\section{Error-optimised two-stage splitting: a wrong optimum for a mode frequency}

The argument of Section~\ref{sec:wrong} is wrong. It fixes the free parameter of a two-stage splitting by minimising the unweighted norm of the two leading error coefficients, and it concludes that the frequency of the longitudinal optical (LO) mode of LiF comes out more accurately than with the Verlet scheme at equal cost. At leading order that frequency responds to a single commutator, and the comparison goes the other way.

\subsection{Premises and error coefficients}

Let $H=T+V$ with $T=p^2/2m$ and $V=V(q)$. The drift $A(t)$ is the flow of $T$ and sends $q$ to $q+tp/m$. The kick $B(t)$ is the flow of $V$ and sends $p$ to $p-tV'(q)$. One step of length $h$ is
\begin{equation}
\Psi_h(\lambda)=A(\lambda h)\,B(h/2)\,A\bigl((1-2\lambda)h\bigr)\,B(h/2)\,A(\lambda h),
\qquad 0\le\lambda\le\tfrac12 .
\label{eq:scheme}
\end{equation}
Cost is counted in force evaluations, of which a step needs two for $0<\lambda<1/2$. At $\lambda=1/2$ the kicks merge, leaving the Verlet step $A(h/2)B(h)A(h/2)$ with one evaluation. At $\lambda=1/4$ the scheme consists of two Verlet steps of length $h/2$, so $\Psi_h(1/4)$ is the Verlet reference at equal cost.

Commutators of the generators of the flows correspond to Poisson brackets, defined by $\{f,g\}=f_q\,g_p-f_p\,g_q$. The brackets needed are
\begin{equation}
G=\{V,T\}=\frac{V'p}{m},\qquad
K_T=\{T,\{T,V\}\}=\frac{V''p^2}{m^2},\qquad
K_V=\{V,\{V,T\}\}=\frac{V'^2}{m}.
\label{eq:brackets}
\end{equation}
By the symmetric Baker--Campbell--Hausdorff formula, following a Hamiltonian $U$ for a time $h/2$, then $W$ for $h$, then $U$ for $h/2$ is equivalent, as a formal power series in $h$, to following
\begin{equation}
U+W+h^2\Bigl(\tfrac1{12}\{W,\{W,U\}\}-\tfrac1{24}\{U,\{U,W\}\}\Bigr)+O(h^4)
\label{eq:bch}
\end{equation}
for a time $h$. Put $\mu=1-2\lambda$. The three inner factors of Eq.~\eqref{eq:scheme} have $U=V$ and $W=\mu T$, and give the correction $h^2(\mu^2K_T/12-\mu K_V/24)$. The outer pair has $U=2\lambda T$ and, to lowest order, $W=V+\mu T$, and adds $h^2[\lambda(K_V-\mu K_T)/6-\lambda^2K_T/6]$. The sum gives the modified Hamiltonian
\begin{equation}
\tilde H=H+h^2(\alpha K_T-\beta K_V)+O(h^4),\qquad
\alpha=\frac{6\lambda^2-6\lambda+1}{12},\qquad
\beta=\frac{1-6\lambda}{24}.
\label{eq:shadow}
\end{equation}

The LO mode is modelled as one harmonic coordinate, $V=m\omega^2q^2/2$, with $\omega=2\pi c\sigma$, where $c$ is the speed of light. The wavenumber is the compiled value $\sigma=657.121\ \mathrm{cm^{-1}}$ for LiF (arXiv:2311.05107), which corresponds to a period of 50.8~fs. The step is $h=2$~fs, so that $z=\omega h=0.2476$, and the computed wavenumber is required to lie within $\Delta_{\max}=0.2\ \mathrm{cm^{-1}}$ of $\sigma$. In the variables $x=\sqrt m\,\omega q$ and $y=p/\sqrt m$ the mass drops out, $H=(x^2+y^2)/2$, and the flows act on the column $(x,y)$ as
\begin{equation}
A(t)=\begin{pmatrix}1&\omega t\\0&1\end{pmatrix},\qquad
B(t)=\begin{pmatrix}1&0\\-\omega t&1\end{pmatrix}.
\label{eq:shears}
\end{equation}
A product of these matrices has unit determinant. If its half-trace $C$ satisfies $|C|<1$, the Cayley--Hamilton theorem gives $x_{n+1}+x_{n-1}=2Cx_n$ for successive steps, so $x_n$ samples a sinusoid with phase advance $\theta=\arccos C$ per step. The observable is the resulting wavenumber shift,
\begin{equation}
\Delta\sigma=\sigma\Bigl(\frac{\theta}{z}-1\Bigr).
\label{eq:shift}
\end{equation}

\subsection{The wrong attempt}
\label{sec:wrong}

The attempt measures the error of the scheme by the unweighted norm
\begin{equation}
N(\lambda)=\sqrt{\alpha^2+\beta^2},\qquad
\frac{\mathrm d N^2}{\mathrm d\lambda}=\frac{48\lambda^3-72\lambda^2+38\lambda-5}{48}.
\label{eq:norm}
\end{equation}
The cubic in the numerator has the positive slope $144(\lambda-1/2)^2+2$, so it has one real root, and that root is the minimum of $N$:
\begin{equation}
\lambda_*=0.19318,\qquad N(\lambda_*)=0.00855.
\label{eq:lstar}
\end{equation}
A single Verlet step has $N(1/2)=\sqrt5/24=0.0932$. At equal cost its length is halved, which divides the $h^2$ error by four and gives $N(1/4)=\sqrt5/96=0.0233$. The gain in the norm is therefore
\begin{equation}
g=\frac{N(1/4)}{N(\lambda_*)}=2.72.
\label{eq:gain}
\end{equation}

To turn this gain into a wavenumber, the attempt starts from the Verlet shift. By Eq.~\eqref{eq:shears} a Verlet step of length $\tau$ has half-trace $1-(\omega\tau)^2/2$ and phase advance $2\arcsin(\omega\tau/2)$. Two steps with $\tau=h/2$ give $\theta=4\arcsin(z/4)$, and hence
\begin{equation}
\Delta\sigma(1/4)=\frac{\sigma z^2}{96}+O(z^4).
\label{eq:verlet}
\end{equation}
The leading term is $0.419\ \mathrm{cm^{-1}}$. The attempt now scales this shift with the norm,
\begin{equation}
\frac{|\Delta\sigma(\lambda)|}{|\Delta\sigma(1/4)|}=\frac{N(\lambda)}{N(1/4)}
\qquad\text{(wrong)},
\label{eq:fault}
\end{equation}
and arrives at
\begin{equation}
|\Delta\sigma(\lambda_*)|=\frac{\sigma z^2}{96\,g}=0.154\ \mathrm{cm^{-1}}
\qquad\text{(wrong)}.
\label{eq:wronganswer}
\end{equation}
Its wrong answer is that $\lambda_*$ is the best parameter for the LO frequency, that it beats Verlet by a factor of 2.7 at equal cost, and that it meets the tolerance at the chosen step.

\subsection{The symptom}

For the harmonic mode the claim can be checked without expanding in $h$. Multiplying the five matrices of Eq.~\eqref{eq:scheme} gives
\begin{equation}
\Psi_h(\lambda)=\begin{pmatrix}C&P\\-Q&C\end{pmatrix},\qquad
\begin{aligned}
C&=1-\tfrac12z^2+\tfrac14\lambda\mu z^4,\\
P&=z\bigl(1-\tfrac12\lambda z^2\bigr)\bigl(1-\tfrac12\lambda\mu z^2\bigr),\\
Q&=z\bigl(1-\tfrac14\mu z^2\bigr).
\end{aligned}
\label{eq:matrix}
\end{equation}
From here on let $0<z<2$. Since $0\le\lambda\mu\le1/8$, both $P$ and $Q$ are then positive, and $C^2+PQ=1$ implies $|C|<1$. With $C=1-2\sin^2(\theta/2)$ the phase advance is
\begin{equation}
\theta=2\arcsin\Bigl(\frac z2\sqrt{1-\tfrac12\lambda(1-2\lambda)z^2}\Bigr).
\label{eq:theta}
\end{equation}
Inserted in Eq.~\eqref{eq:shift}, this gives $0.486\ \mathrm{cm^{-1}}$ for $\lambda_*$ and $0.420\ \mathrm{cm^{-1}}$ for Verlet. The scheme that was to be more accurate has the larger shift. The ratio of the two shifts is 1.156, whereas Eq.~\eqref{eq:fault} predicts 0.367. At one tenth of the step the ratio is 1.155, so the disagreement is not removed by suppressing the higher orders in $h$.

A symmetry exposes the same fault. Equation~\eqref{eq:theta} contains $\lambda$ through the product $\lambda(1-2\lambda)$, which is unchanged by $\lambda\to1/2-\lambda$. The parameters $\lambda_*$ and $1/2-\lambda_*=0.30682$ therefore give the same frequency at every step length in the stated range, although their norms differ by a factor of 4.90. The frequency error cannot be proportional to $N$.

The minimum of the exact shift lies at the Verlet value $\lambda=1/4$, as the plot against $\lambda$ shows for the LO mode of LiF at $h=2$~fs. The curve from Eqs.~\eqref{eq:shift} and~\eqref{eq:theta} is symmetric about that value and stays above the tolerance of $0.2\ \mathrm{cm^{-1}}$ throughout. The wrong curve from Eq.~\eqref{eq:fault} lacks this symmetry and dips below the tolerance around $\lambda_*$.

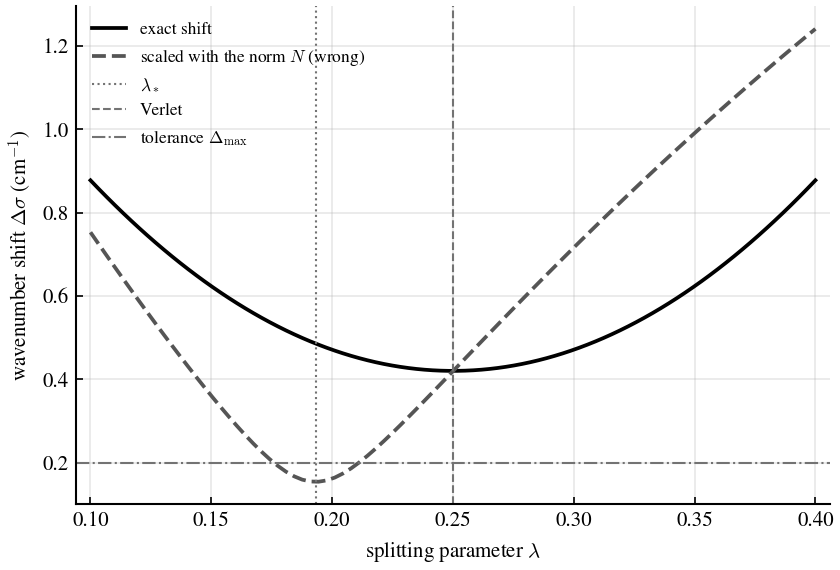

\subsection{The faulty line}

The fault lies in Eq.~\eqref{eq:fault}. Equations~\eqref{eq:norm}--\eqref{eq:gain} are correct statements about the norm, and Eq.~\eqref{eq:verlet} is the correct Verlet shift. An observable that depends smoothly on the perturbation in Eq.~\eqref{eq:shadow} has, at order $h^2$, an error linear in the two coefficients, $h^2(u\alpha+v\beta)$, with weights $u$ and $v$ set by the observable and the system. The Cauchy--Schwarz inequality gives
\begin{equation}
|u\alpha+v\beta|\le\sqrt{u^2+v^2}\;N(\lambda),
\label{eq:bound}
\end{equation}
with equality when $(\alpha,\beta)$ is parallel or antiparallel to $(u,v)$. Minimising $N$ thus minimises the worst error over all weight vectors of a given length. A specified observable has one weight vector, and the component of $(\alpha,\beta)$ perpendicular to it enters $N$ without entering the error. Equation~\eqref{eq:fault} treats a ratio of two upper bounds as the ratio of the two errors, although the direction of $(\alpha,\beta)$ turns as $\lambda$ changes.

\subsection{The mended derivation}

The weights follow from regrouping the error term. Equation~\eqref{eq:brackets} gives $\{G,T\}=K_T$ and $\{G,V\}=-K_V$, so that
\begin{equation}
\alpha K_T-\beta K_V=\frac s2\,\{G,T-V\}+\frac d2\,\{G,H\},
\label{eq:regroup}
\end{equation}
where
\begin{equation}
s=\alpha-\beta=\frac{12\lambda^2-6\lambda+1}{24},\qquad
d=\alpha+\beta=\frac{4\lambda^2-6\lambda+1}{8}.
\label{eq:sd}
\end{equation}
Because $N^2=(s^2+d^2)/2$, the unweighted norm counts the two commutators of Eq.~\eqref{eq:regroup} equally. Their effects differ: $\{G,H\}$ is the time derivative of $G$ along the motion generated by $H$, and its average over a period vanishes.

For the harmonic mode $K_T=2\omega^2T$ and $K_V=2\omega^2V$. It follows that $\{G,T-V\}=2\omega^2H$ and $\{G,H\}=2\omega^2(T-V)$, and the modified Hamiltonian becomes
\begin{equation}
\tilde H=\bigl[1+(s+d)z^2\bigr]T+\bigl[1+(s-d)z^2\bigr]V+O(z^4).
\label{eq:harmonic}
\end{equation}
Its frequency is $\omega$ times the square root of the product of the two square brackets. That product is $1+2sz^2+O(z^4)$, in which $d$ has cancelled at order $z^2$. The commutator $\{G,T-V\}$ therefore carries the whole leading shift, and the weights of the relative frequency error are $(u,v)=\omega^2(1,-1)$. Completing the square in $s$ gives the replacement for Eq.~\eqref{eq:fault}:
\begin{equation}
\Delta\sigma(\lambda)=\sigma s z^2+O(z^4),\qquad
s=\frac1{96}+\frac12\Bigl(\lambda-\frac14\Bigr)^2 .
\label{eq:mended}
\end{equation}
Expanding Eq.~\eqref{eq:theta} yields $\theta=z+sz^3+O(z^5)$, which confirms this result independently of the bracket algebra.

The coefficient $s$ is positive and is least at $\lambda=1/4$. The best member of the family for the frequency is thus the Verlet scheme with step $h/2$. This conclusion extends to all $0<z<2$: by Eq.~\eqref{eq:theta}, $\theta$ decreases as $\lambda(1-2\lambda)$ increases, that product is greatest at $\lambda=1/4$, and there $\theta=4\arcsin(z/4)$ still exceeds $z$. It also holds when drifts and kicks are interchanged in Eq.~\eqref{eq:scheme}, because the rotation $(x,y)\to(y,-x)$ interchanges the matrices of Eq.~\eqref{eq:shears} and preserves the trace.

The other commutator governs the oscillation of the energy. The matrix of Eq.~\eqref{eq:matrix} conserves $Qx^2+Py^2$. On such an ellipse $H$ takes its extreme values on the two axes, so the energy excursion is
\begin{equation}
\varepsilon=\ln\frac{H_{\max}}{H_{\min}}=\Bigl|\ln\frac PQ\Bigr|=2|d|z^2+O(z^4).
\label{eq:energy}
\end{equation}
Its leading term vanishes at $\lambda_0=(3-\sqrt5)/4=0.19098$. The three choices of parameter are the minima, on $0\le\lambda\le1/2$, of one weighted norm,
\begin{equation}
N_w^2=w\,s^2+(1-w)\,d^2 .
\label{eq:weighted}
\end{equation}
The frequency requires $w=1$ and gives $\lambda=1/4$. The energy excursion requires $w=0$ and gives $\lambda_0$. The unweighted norm is the case $w=1/2$ and gives $\lambda_*$.

The origin of the gain $g$ can now be identified. For Verlet at equal cost $s=1/96$ and $d=-1/32$, so nine tenths of $N^2$ come from the commutator that leaves the frequency unchanged at this order. Moving to $\lambda_*$ reduces $|d|$ by a factor of 25.5 while increasing $s$. The norm falls, and the frequency error rises.

\subsection{Size of the error for the LO mode of LiF}

Table~\ref{tab:lif} lists the coefficients and the errors of the harmonic model. The shifts are computed from Eqs.~\eqref{eq:shift} and~\eqref{eq:theta}, and the excursions from $|\ln(P/Q)|$. The leading term of Eq.~\eqref{eq:mended} reproduces each listed shift to within one per cent.

\begin{table}[ht]
\centering
\caption{Two-stage splitting of the harmonic LO mode of LiF at $h=2$~fs. Each row costs two force evaluations per step.}
\label{tab:lif}
\begin{tabular}{lccccc}
\hline
$\lambda$ & $N$ & $s$ & $d$ & $\Delta\sigma$ ($\mathrm{cm^{-1}}$) & $\varepsilon$ (\%)\\
\hline
$\lambda_0$ & $0.00860$ & $0.01216$ & $0$ & $0.491$ & $0.0021$\\
$\lambda_*$ & $0.00855$ & $0.01203$ & $-0.00123$ & $0.486$ & $0.0130$\\
$1/4$ (Verlet) & $0.02329$ & $0.01042$ & $-0.03125$ & $0.420$ & $0.3838$\\
$1/2-\lambda_*$ & $0.04192$ & $0.01203$ & $-0.05804$ & $0.486$ & $0.7148$\\
\hline
\end{tabular}
\end{table}

The energy excursion at $\lambda_*$ is smaller than that of Verlet by a factor of 29.5. A comparison of energy conservation would therefore rank the two schemes in the order opposite to that of their frequency errors.

The attempt predicted a shift of $0.154\ \mathrm{cm^{-1}}$ at $\lambda_*$. The scheme produces $0.486\ \mathrm{cm^{-1}}$, which exceeds the tolerance of $0.2\ \mathrm{cm^{-1}}$. At leading order the ratio of the true shift to the claimed one is
\begin{equation}
96\,g\,s(\lambda_*)=g\Bigl[1+48\bigl(\lambda_*-\tfrac14\bigr)^2\Bigr]=3.15,
\label{eq:size}
\end{equation}
independent of $\omega$ and $h$. The claimed gain of 2.72 is in fact a factor of 0.866, that is, a shift 15.5\% larger than that of Verlet.

The error carries over to the choice of step. At leading order the largest step that meets the tolerance is
\begin{equation}
h_{\max}=\frac1\omega\sqrt{\frac{\Delta_{\max}}{\sigma s}} .
\label{eq:hmax}
\end{equation}
With the wrong coefficient $1/(96g)$ in place of $s$, the attempt would allow 2.28~fs, at which Eq.~\eqref{eq:theta} gives a shift of $0.631\ \mathrm{cm^{-1}}$. The correct limits are 1.28~fs for $\lambda_*$ and 1.38~fs for $\lambda=1/4$. Since the number of force evaluations per unit time is $2/h$, the attempt promises a saving of 39\% over Verlet, whereas at equal accuracy of the LO frequency $\lambda_*$ needs 7.5\% more force evaluations.